# How does the electron–phonon mass enhancement of a metal depend on temperature?

**Question.** I am modelling a wiring metal on a cryogenic chip. In my model the electrons couple to one soft phonon mode, with an assumed energy of 2 meV and an assumed zero-temperature coupling $\lambda=$ 0.5. At $T=0$ the band mass is multiplied by $1+\lambda$. What replaces $\lambda$ at finite temperature? Does it simply decrease, and what changes if the mode is replaced by a Debye spectrum? I would like to see every step.

---

**Answer.** It does not simply decrease. It rises first, passes through a maximum, and then falls as $1/T^2$. For a phonon spectrum $\alpha^2F(\Omega)$ the replacement is

$$\lambda(T)=-\frac{1}{\pi T}\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,\operatorname{Im}\psi'\!\left(\frac12+\frac{i\Omega}{2\pi T}\right),$$

where $\psi'$ is the trigamma function. Here and in the derivation $\hbar=k_B=1$, so $T$ and $\Omega$ are energies.

## Premises

1. The metal is in its normal state. Electron energies $\varepsilon$ are measured from the chemical potential.
2. The density of states is constant, on a band from $-D$ to $D$ with $D\to\infty$.
3. The self-energy is of second order in the coupling and independent of momentum. For $\operatorname{Im}z>0$,

$$\Sigma(z)=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\int_{-D}^{D}d\varepsilon\left[\frac{1-f(\varepsilon)+n(\Omega)}{z-\varepsilon-\Omega}+\frac{f(\varepsilon)+n(\Omega)}{z-\varepsilon+\Omega}\right],$$

with the Fermi function $f$ and the Bose function $n$.

4. $\alpha^2F\ge0$ does not depend on temperature, vanishes above some $\Omega_{\max}$, and has a finite

$$\lambda=2\int_0^\infty d\Omega\,\frac{\alpha^2F(\Omega)}{\Omega}.$$

The quasiparticle energy $\omega$ belonging to the band energy $\varepsilon_k$ is defined by $\omega=\varepsilon_k+\operatorname{Re}\Sigma(\omega)$. At $\omega=0$, the substitution $\varepsilon\to-\varepsilon$ with $f(-\varepsilon)=1-f(\varepsilon)$ turns the first term of the bracket into minus the second in the real part, so $\operatorname{Re}\Sigma(0)=0$. To first order in $\omega$,

$$\omega\,[1+\lambda(T)]=\varepsilon_k,\qquad \lambda(T)=-\left.\frac{\partial\operatorname{Re}\Sigma}{\partial\omega}\right|_{\omega=0}.$$

The velocity is divided by $1+\lambda(T)$, so $m^*/m=1+\lambda(T)$.

## Step 1: remove the Bose function

Under the $\varepsilon$ integral, $\partial_z$ acting on a denominator equals $-\partial_\varepsilon$. Integrate by parts. The boundary terms vanish as $1/D$, and the derivatives of the two numerators are $-f'$ and $+f'$. The Bose function does not depend on $\varepsilon$ and drops out:

$$\frac{d\Sigma}{dz}=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,[K(z-\Omega)-K(z+\Omega)],\qquad K(z)=\int_{-\infty}^{\infty}d\varepsilon\,\frac{-f'(\varepsilon)}{z-\varepsilon}.$$

## Step 2: evaluate $K$

Let $\omega_n=(2n+1)\pi T$. The partial-fraction series of the hyperbolic tangent gives

$$f(\varepsilon)=\frac12-T\sum_{n=0}^\infty\left[\frac1{\varepsilon-i\omega_n}+\frac1{\varepsilon+i\omega_n}\right],$$

$$-f'(\varepsilon)=-T\sum_{n=0}^\infty\left[\frac1{(\varepsilon-i\omega_n)^2}+\frac1{(\varepsilon+i\omega_n)^2}\right].$$

Insert this into $K(z)$ with $\operatorname{Im}z>0$. By the Cauchy–Schwarz inequality the integral of the modulus of each term is at most a constant times $\omega_n^{-3/2}$, so sum and integral may be exchanged.

- In the first term all poles lie in the upper half-plane. Closing the contour below gives zero.
- In the second term, close the contour above. The pole at $\varepsilon=z$ has residue $-1/(z+i\omega_n)^2$.

Hence

$$K(z)=2\pi iT\sum_{n=0}^\infty\frac1{(z+i\omega_n)^2}.$$

Since $z+i\omega_n=2\pi iT\,\left(n+\tfrac12-\tfrac{iz}{2\pi T}\right)$ and $\psi'(s)=\sum_{n\ge0}(n+s)^{-2}$,

$$K(z)=-\frac{i}{2\pi T}\,\psi'\!\left(\frac12-\frac{iz}{2\pi T}\right).$$

This expression is analytic for $\operatorname{Im}z>-\pi T$, so $z$ can be taken to the real axis.

## Step 3: the formula for $\lambda(T)$

Set $z=0$ and $y=\Omega/(2\pi T)$. The two trigamma values are complex conjugates of each other, so

$$K(\Omega)-K(-\Omega)=-\frac{i}{2\pi T}\left[\psi'\!\left(\tfrac12-iy\right)-\psi'\!\left(\tfrac12+iy\right)\right]=-\frac1{\pi T}\operatorname{Im}\psi'\!\left(\tfrac12+iy\right).$$

Multiplying by $\alpha^2F$ and integrating gives the formula at the top. It can also be written as

$$\lambda(T)=2\int_0^\infty d\Omega\,\frac{\alpha^2F(\Omega)}{\Omega}\,g\!\left(\frac{\Omega}{2\pi T}\right),\qquad g(y)=-y\operatorname{Im}\psi'\!\left(\tfrac12+iy\right).$$

The imaginary part of the trigamma series, with $a_n=n+\tfrac12$, is

$$g(y)=\sum_{n=0}^\infty\frac{2a_ny^2}{(a_n^2+y^2)^2}.$$

Every term is positive, so $\lambda(T)>0$ whenever $\lambda>0$.

## Step 4: low temperature, Einstein mode

Write each term of the trigamma series as $\int_0^\infty t\,e^{-(n+s)t}dt$ and sum the geometric series at $s=\tfrac12+iy$:

$$g(y)=y\int_0^\infty dt\,\sin(yt)\,h(t),\qquad h(t)=\frac{t/2}{\sinh(t/2)}=1-\frac{t^2}{24}+\dots$$

All derivatives of $h$ decay exponentially, and $h''(0)=-\tfrac1{12}$. Repeated integration by parts gives

$$g(y)=h(0)-\frac{h''(0)}{y^2}+O(y^{-4})=1+\frac1{12y^2}+O(y^{-4}).$$

An Einstein mode has $\alpha^2F(\Omega)=\tfrac12\lambda\omega_E\,\delta(\Omega-\omega_E)$, so $\lambda(T)=\lambda\,g(\omega_E/2\pi T)$ and

$$\boxed{\frac{\lambda(T)}{\lambda}=1+\frac{\pi^2T^2}{3\omega_E^2}+O(T^4)}$$

The same integration by parts applied to $g'$ gives $g'(y)=-1/(6y^3)+O(y^{-5})$. So $g$ decreases with $y$ at large $y$, which means that $\lambda(T)$ increases with $T$ at low temperature.

## Step 5: low temperature, Debye spectrum

Take $\alpha^2F(\Omega)=\lambda(\Omega/\omega_D)^2$ for $\Omega<\omega_D$ and zero above, which satisfies the definition of $\lambda$. With $Y=\omega_D/(2\pi T)$,

$$\frac{\lambda(T)}{\lambda}=\frac2{Y^2}\int_0^Y dy\,y\,g(y)=1+\frac2{Y^2}\int_0^Y dy\,y\,[g(y)-1].$$

By Step 4 the last integrand is $1/(12y)+O(y^{-3})$ at large $y$. The integral therefore grows logarithmically:

$$\int_0^Y dy\,y\,[g(y)-1]=\frac{\ln Y+C}{12}+O(Y^{-2}),$$

which defines the constant $C$. Numerical integration gives $C\approx$ 0.792. Hence

$$\boxed{\frac{\lambda(T)}{\lambda}=1+\frac{2\pi^2}{3}\frac{T^2}{\omega_D^2}\left[\ln\frac{\omega_D}{2\pi T}+C\right]+O(T^4)}$$

The leading correction as $T\to0$ is $T^2\ln(\omega_D/T)$. The logarithm arises because the Einstein correction $\propto T^2/\Omega^2$ is integrated with the weight $\Omega\,d\Omega$, from $\Omega\sim T$ up to $\omega_D$.

This also rises with $T$. Differentiating the first expression for $\lambda(T)/\lambda$ gives

$$\frac{d}{dY}\frac{\lambda(T)}{\lambda}=\frac2Y\left[g(Y)-\frac{\lambda(T)}{\lambda}\right],$$

which is negative at large $Y$, because $\lambda(T)/\lambda$ contains the term $\ln Y/(6Y^2)$ while $g(Y)-1$ is of order $Y^{-2}$.

## Step 6: high temperature, any spectrum

For $y\to0$ the series in Step 3 gives

$$g(y)=2y^2\sum_{n=0}^\infty\frac1{(n+\frac12)^3}+O(y^4)=14\,\zeta(3)\,y^2+O(y^4),$$

because $\sum_n(n+\tfrac12)^{-3}=8\sum_n(2n+1)^{-3}=7\zeta(3)$. Define the mean square phonon energy by

$$\langle\omega^2\rangle=\frac2\lambda\int_0^\infty d\Omega\,\Omega\,\alpha^2F(\Omega).$$

Then, for $2\pi T\gg\Omega_{\max}$,

$$\boxed{\lambda(T)\simeq\frac{7\zeta(3)}{2\pi^2}\,\frac{\lambda\langle\omega^2\rangle}{T^2}}$$

The fall begins before this limit is reached. The derivative of $y^2/(a_n^2+y^2)^2$ is $2y(a_n^2-y^2)/(a_n^2+y^2)^3$, which is positive for $y<\tfrac12$. So $g$ increases with $y$ there, and $\lambda(T)$ decreases with $T$ for all $T>\Omega_{\max}/\pi$.

For both model spectra $\lambda(T)$ starts at $\lambda$, rises, and finally tends to zero. By continuity it has a maximum in between.

## Your wiring metal in numbers

With units restored, $y=\hbar\omega_E/(2\pi k_BT)$. For the assumed mode energy of 2 meV and the assumed $\lambda=$ 0.5, the formula $\lambda(T)=\lambda\,g(y)$ gives:

| $T$ (K) | $y$ | $\lambda(T)$ | $m^*/m$ |
|---|---|---|---|
| 1 | 3.69 | 0.5031 | 1.503 |
| 4 | 0.923 | 0.5681 | 1.568 |
| 77 | 0.0480 | 0.0190 | 1.019 |

At 1 K the low-temperature law gives $\lambda(T)=$ 0.5031. At 77 K the high-temperature law, with $\langle\omega^2\rangle=\omega_E^2$, gives 0.0194.

Maximising $g$ numerically between $y=$ 0.2 and $y=$ 2 puts the peak at $y=$ 0.612, which corresponds to $T=$ 6.03 K. There $\lambda(T)=$ 0.6025, a factor 1.21 above its zero-temperature value. In this model the mass enhancement at 4 K is larger than at absolute zero, while at 77 K less than a tenth of it is left.

$\lambda(T)$ is plotted against temperature for the Einstein mode and for a Debye spectrum, with $\lambda=$ 0.5 and $\hbar\omega_E=\hbar\omega_D=$ 2 meV held fixed. Both curves rise above the zero-temperature value before they fall. The Debye maximum is lower and lies at a lower temperature.

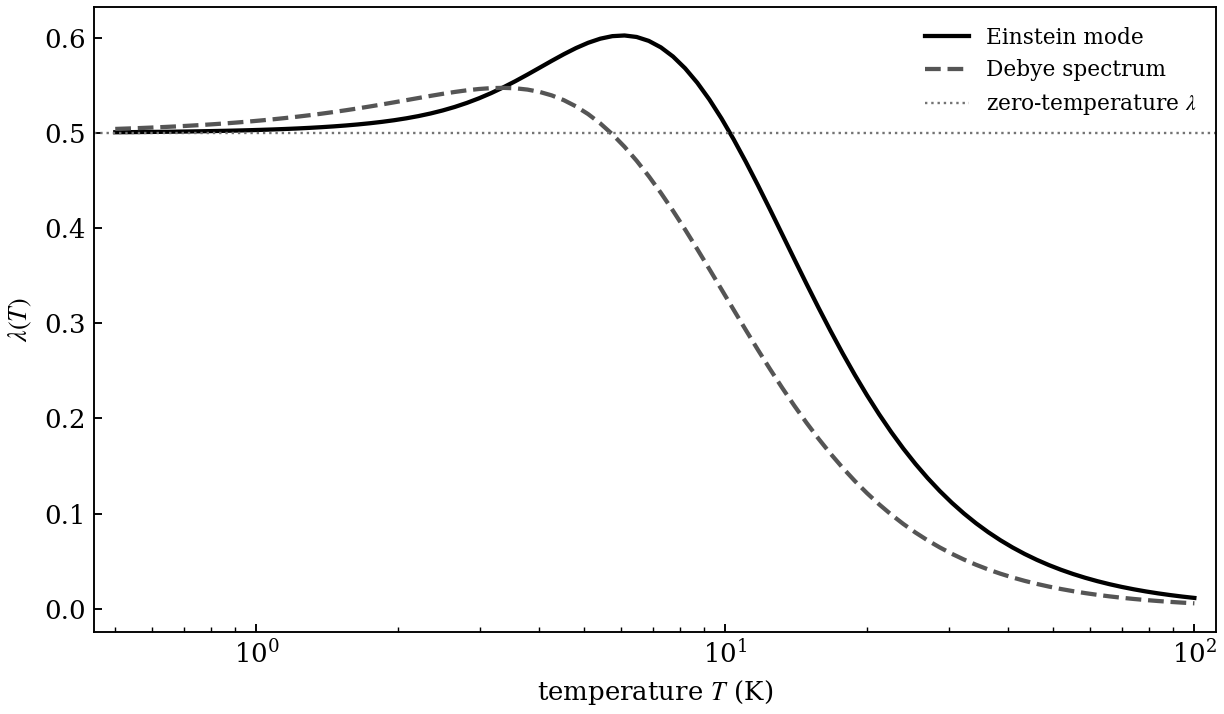

